# Where the gate charge sits in an organic transistor

The model is a 50 nm p-channel film with exponential trap tails, at 300 K and 20 V from flat band. Its potential profile comes from Poisson's equation. The dashed line is the uniformly bent film that carries the same current at equal, constant mobility.

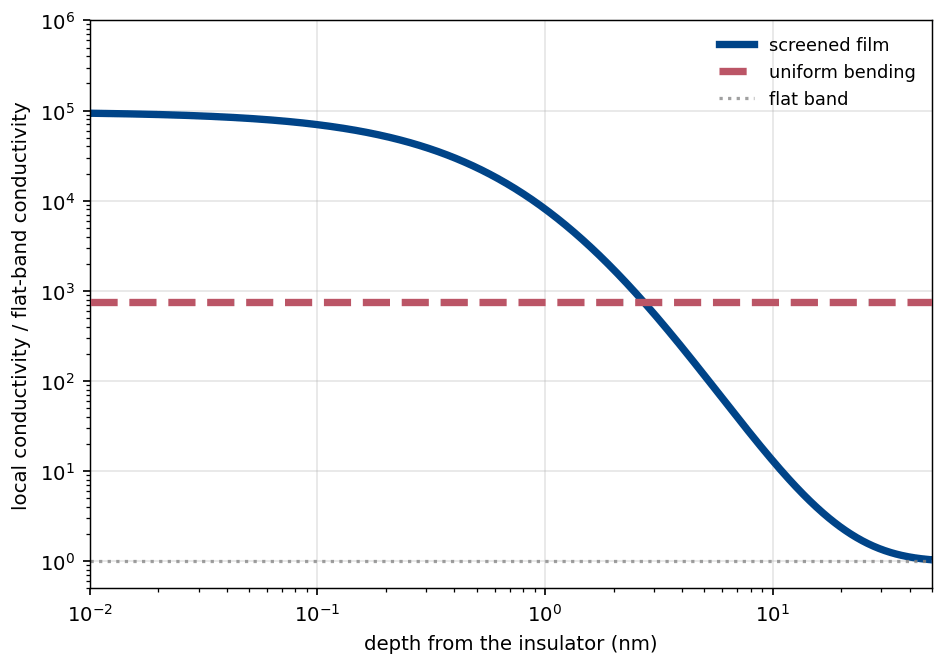

**1. What does equal current say about the two curves?**

Their averages over linear depth are equal. The dashed level is therefore the mean of the blue curve, and the excess to the left of the crossing pays for the deficit to its right.

**2. How strong is the field at the crossing?**

Local conductivity varies as $e^{eV/kT}$, where $V$ is the band bending, so the field is $F=(kT/e)\,s/x_c$. Here $x_c$ is the crossing depth and $s$ the magnitude of the log–log slope there. Between 2 and 4 nm the blue curve falls about sevenfold, so $s\approx\ln7/\ln2\approx2.8$. With $kT/e=25.85$ mV and $x_c$ read from the axis, $F\approx27$ mV/nm.

**3. What share of the induced charge lies deeper than the crossing?**

The field nearly vanishes at the back, so by Gauss's law this share is $F(x_c)/F(0)$. The insulator is 300 nm thick, the permittivities are 4 (insulator) and 3 (film), and the surface bending is 0.3 V. Hence $F(0)=(4/3)(19.7/300)$ V/nm $\approx88$ mV/nm, and the share is about 30%.

**4. Is the share of mobile holes the same?**

No. Extending the local power law gives a tail area $x_c y_c/(s-1)$, where $y_c$ is the dashed level. The total area is $50\,y_c$ with depths in nm, so $y_c$ cancels:

$$\frac{x_c}{50(s-1)}\approx3\%.$$

The deeper region thus holds ten times more of the charge than of the mobile holes. Most of its charge is trapped, and trapped charge decays more slowly with falling $V$ than $e^{eV/kT}$. These are continuum estimates: a real molecular layer, 1–2 nm thick, is comparable with $x_c$.